# Holding a snapback branch still: the conditions on R and C

A latch-up path whose static voltage falls as its current rises has a negative differential resistance $-r$. Let it be fed through a resistance $R$, shunted by a capacitance $C$, and let its internal inertia be modelled by a series inductance $L$. Its operating point is then exponentially stable exactly when

$$
R>r \qquad\text{and}\qquad C<\frac{L}{rR}.
$$

The first condition sets a lower bound on $R$, the second an upper bound. This page derives both, shows what goes wrong when each is violated, and applies them to a wafer probe.

## 1. Premises and conventions

The device is a model p-n-p-n path between the supply and ground of a CMOS chip. The current $i$ is positive when it flows into the upper terminal, and $v$ is the voltage of that terminal against ground.

1. **Static curve.** At constant current the device voltage is $V(i)$, a single-valued, continuously differentiable function of the current. At the operating current $i_0$ its slope is $V'(i_0)=-r$ with $r>0$.
2. **Inertia.** While the current changes, the terminal voltage is
$$
v=V(i)+L\frac{di}{dt},\qquad L>0 .
$$
Here $L$ is a constant that stands for the delay of the stored charge. If $v$ exceeds the static voltage $V(i)$, the current grows at a finite rate.
3. **Feed.** An ideal source of constant voltage $V_s$ drives the device terminal through $R>0$.
4. **Shunt.** A capacitance $C>0$ connects the device terminal to ground.

The position of $C$ matters. A capacitance directly across the ideal source has the constant voltage $V_s$ and therefore carries no current. It does not enter the equations. $C$ is the capacitance on the device side of $R$.

## 2. Circuit equations and operating point

The current through $R$ is $(V_s-v)/R$. It divides between the capacitor and the device:

$$
C\frac{dv}{dt}=\frac{V_s-v}{R}-i .
$$

Premise 2, solved for the derivative, gives the second equation:

$$
L\frac{di}{dt}=v-V(i).
$$

At an operating point $(v_0,i_0)$ both derivatives vanish, so

$$
v_0=V(i_0),\qquad V_s=v_0+Ri_0 .
$$

The point lies on the static curve and on the load line. Neither $L$ nor $C$ affects its position. They do affect whether the circuit stays there.

## 3. Small deviations

Write $v=v_0+x$ and $i=i_0+y$. To first order, $V(i_0+y)=V(i_0)-ry$. Inserting this and subtracting the operating-point equations leaves

$$
C\dot x=-\frac{x}{R}-y,\qquad L\dot y=x+ry .
$$

In matrix form,

$$
\frac{d}{dt}\begin{pmatrix}x\\y\end{pmatrix}
=\begin{pmatrix}-\dfrac{1}{RC}&-\dfrac1C\\ \dfrac1L&\dfrac rL\end{pmatrix}
\begin{pmatrix}x\\y\end{pmatrix}.
$$

The two diagonal entries compete. The feed resistor damps the voltage deviation at the rate $1/(RC)$, while the negative resistance amplifies the current deviation at the rate $r/L$.

Solutions proportional to $e^{st}$ exist when $s$ is an eigenvalue of the matrix. Its trace is $r/L-1/(RC)$, and its determinant is

$$
-\frac{r}{RLC}+\frac{1}{LC}=\frac{R-r}{RLC}.
$$

The characteristic equation is therefore

$$
s^2+bs+c=0,\qquad b=\frac1{RC}-\frac rL,\qquad c=\frac{R-r}{RLC}.
$$

## 4. When both roots decay

The coefficients are real, and the roots satisfy $s_1+s_2=-b$ and $s_1s_2=c$. There are two cases.

- **Complex pair** $s=\sigma\pm j\omega$ with $\omega\neq0$. Then $c=\sigma^2+\omega^2>0$ and $b=-2\sigma$. Both roots decay exactly when $b>0$.
- **Real roots.** Both are negative exactly when their product is positive and their sum is negative, that is, when $c>0$ and $b>0$.

In both cases the roots have negative real parts if and only if $b>0$ and $c>0$. Since $R$, $L$ and $C$ are positive,

$$
c>0\iff R>r,
$$

$$
b>0\iff \frac1{RC}>\frac rL\iff C<\frac{L}{rR}.
$$

This proves the result for the linear equations. Lyapunov's linearisation theorem carries it over to the nonlinear circuit: the operating point is exponentially stable if and only if both roots have negative real parts. If one root has a positive real part, the operating point is unstable.

## 5. Two ways to lose the point

**Feed resistance too small, $R<r$.** Now $c<0$, so the roots are real and have opposite signs. One deviation grows without oscillating, and the circuit leaves the point in one direction. No choice of $C$ or $L$ removes this instability, because neither can change the sign of $c$.

**Shunt capacitance too large, $R>r$ and $C>L/(rR)$.** Now $c>0$ and $b<0$. Both roots have positive real parts. If also $b^2<4c$, they form a complex pair and the deviation is a growing oscillation.

The boundary of the second case can be checked by a separate route. Look for a steady small oscillation $e^{j\omega t}$ with $\omega>0$. The device equation gives $x=(j\omega L-r)y$, and the currents at the terminal must add to zero:

$$
\frac1R+j\omega C+\frac{1}{j\omega L-r}=0 .
$$

The last term equals $-(r+j\omega L)/(r^2+\omega^2L^2)$. The real and imaginary parts then require

$$
\frac1R=\frac{r}{r^2+\omega^2L^2},\qquad
C=\frac{L}{r^2+\omega^2L^2}.
$$

Dividing the second equation by the first gives $RC=L/r$, the same boundary as before. The first equation gives the frequency there:

$$
\omega=\frac{\sqrt{r(R-r)}}{L}.
$$

It is real and positive when $R>r$. The device offers the negative conductance $-r/(r^2+\omega^2L^2)$, and at the boundary the positive conductance $1/R$ just cancels it. A larger $R$ supplies less damping conductance. This is why a high source resistance can destabilise the circuit.

## 6. The window for the feed resistance

Solved for $R$, the two conditions read

$$
r<R<\frac{L}{rC}.
$$

The upper limit is easier to remember as a comparison of times: $RC<L/r$. The external node must relax faster than the device amplifies its own current deviation.

Such an $R$ exists exactly when the lower limit is below the upper one:

$$
C<\frac{L}{r^2}.
$$

If $C$ is equal to or larger than $L/r^2$, no feed resistance stabilises the point. For every fixed $C>0$, raising $R$ far enough violates the upper limit. A high source resistance alone is therefore not enough.

## 7. Why both L and C must be kept

Dropping one of the two storage elements gives a first-order equation, and the two simplified circuits contradict each other.

**Without $C$,** the first circuit equation becomes $x=-Ry$. Then $L\dot y=-(R-r)y$, and the point is stable for every $R>r$. The upper limit on $R$ has disappeared.

**Without $L$,** the device equation becomes $x=-ry$. Inserting this into the first circuit equation gives

$$
\dot y=\frac{R-r}{rRC}\,y .
$$

Now the point is unstable for every $R>r$ and appears stable for $R<r$.

The full characteristic equation explains the contradiction. Multiply it by $L$ and let $L\to0$ at fixed $C$. One root tends to $(R-r)/(rRC)$, which is the root of the circuit without $L$. The sum of the roots is $r/L-1/(RC)$, so the other root tends to $+\infty$. The simplified circuit has lost this fast growing solution, and its apparent stability for $R<r$ is false for every small positive $L$.

Now multiply the equation by $C$ and let $C\to0$ at fixed $L$. One root tends to $-(R-r)/L$, as in the circuit without $C$. The sum of the roots shows that the other tends to $-\infty$. The solution lost here decays, so the simplified circuit gives the right verdict once $C$ is small enough.

## 8. From one point to the whole branch

A point-by-point measurement that holds the circuit at rest at each current needs a stable point there. Let $r_m>0$ be the largest value of $-V'(i)$ on the curve, and choose

$$
r_m<R<\frac{L}{r_mC}.
$$

**Stability.** Where the curve falls, its local $r$ is at most $r_m$, so both conditions hold there too. Where the slope $V'$ is zero or positive, replacing $-r$ by $V'$ gives $b=1/(RC)+V'/L>0$ and $c=(R+V')/(RLC)>0$. Every operating point is stable.

**Uniqueness.** The operating current solves $V(i)+Ri=V_s$. The derivative of the left side is $V'(i)+R\ge R-r_m>0$. The left side rises strictly with $i$, so each source voltage has at most one operating point, and a higher source voltage belongs to a higher current.

**What an oscillation does to the reading.** Suppose the circuit settles into a periodic oscillation and the meters report averages over a period, written $\langle\cdot\rangle$. The averages of $dv/dt$ and $di/dt$ vanish, because $v$ and $i$ return to their starting values. The circuit equations then give

$$
\langle v\rangle=V_s-R\langle i\rangle,\qquad
\langle v\rangle=\langle V(i)\rangle .
$$

The reading lies on the load line, but it lies on the static curve only if $\langle V(i)\rangle=V(\langle i\rangle)$. For a curve that is quadratic over the range of the oscillation, with curvature term $k(i-\langle i\rangle)^2$, the linear term averages to zero and the voltage error is $k\langle(i-\langle i\rangle)^2\rangle$. For a sinusoidal current of amplitude $A$ this is $kA^2/2$. A steady meter reading is therefore no proof of a stable operating point.

## 9. Illustration: a wafer probe with stray capacitance

An on-wafer probe adds 2 pF of stray capacitance at the device terminal, and the model takes this as the whole of $C$. The model path has an assumed $r=$ 100 Ω and an assumed $L=$ 100 nH. The results below belong to this model.

The device time is $L/r=$ 1 ns. A feed resistance that works exists only for capacitances below $L/r^2=$ 10 pF. The stray capacitance is smaller, so a window exists. Its upper end is

$$
\frac{L}{rC}=500\ \Omega ,
$$

and its lower end is $r=$ 100 Ω. Compare three feed resistances:

| $R$ (Ω) | $RC$ (ns) | $L/(rR)$ (pF) | $R>r$? | $C<L/(rR)$? | Operating point |
|---|---|---|---|---|---|
| 50 | 0.100 | 20 | no | yes | unstable, leaves in one direction |
| 200 | 0.400 | 5 | yes | yes | stable |
| 1000 | 2 | 1 | yes | no | unstable, growing oscillation |

The roots give the time scales:

- At 50 Ω the positive root is $s=\tfrac12\left(-b+\sqrt{b^2-4c}\right)$. The deviation grows by a factor $e$ in $1/s=$ 1.90 ns.
- At 200 Ω the roots are complex. The amplitude falls by a factor $e$ in $2/b=$ 1.33 ns.
- At 1000 Ω the roots are complex with a positive real part. The amplitude grows by a factor $e$ in $2/|b|=$ 4 ns, at the frequency $\sqrt{c-b^2/4}/(2\pi)=$ 335 MHz.

Raising the feed resistance from 200 Ω to 1000 Ω makes the source more like a current source, yet it turns a stable point into an oscillating one. To keep 1000 Ω, the capacitance on the device side of the resistor would have to be below 1 pF.

Only the middle of the three marked points lies in the stable region, which is to the right of the vertical line $R=r$ and below the falling curve $C=L/(rR)$. The two boundaries are drawn in the plane of $R$ and $C$ for fixed $r=$ 100 Ω and $L=$ 100 nH, and the points mark the feed resistances of the table at $C=$ 2 pF. The boundaries cross at $C=$ 10 pF, and at or above this capacitance no feed resistance gives a stable point.

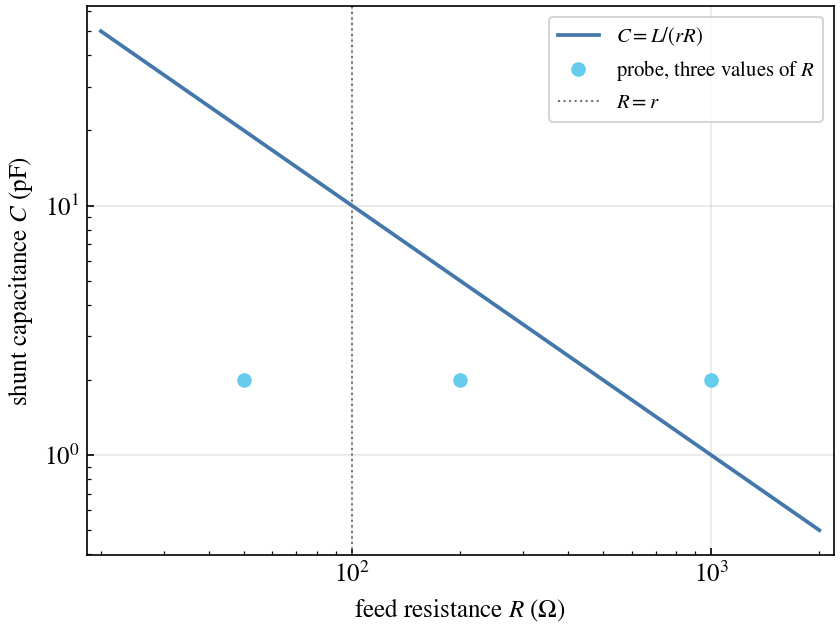

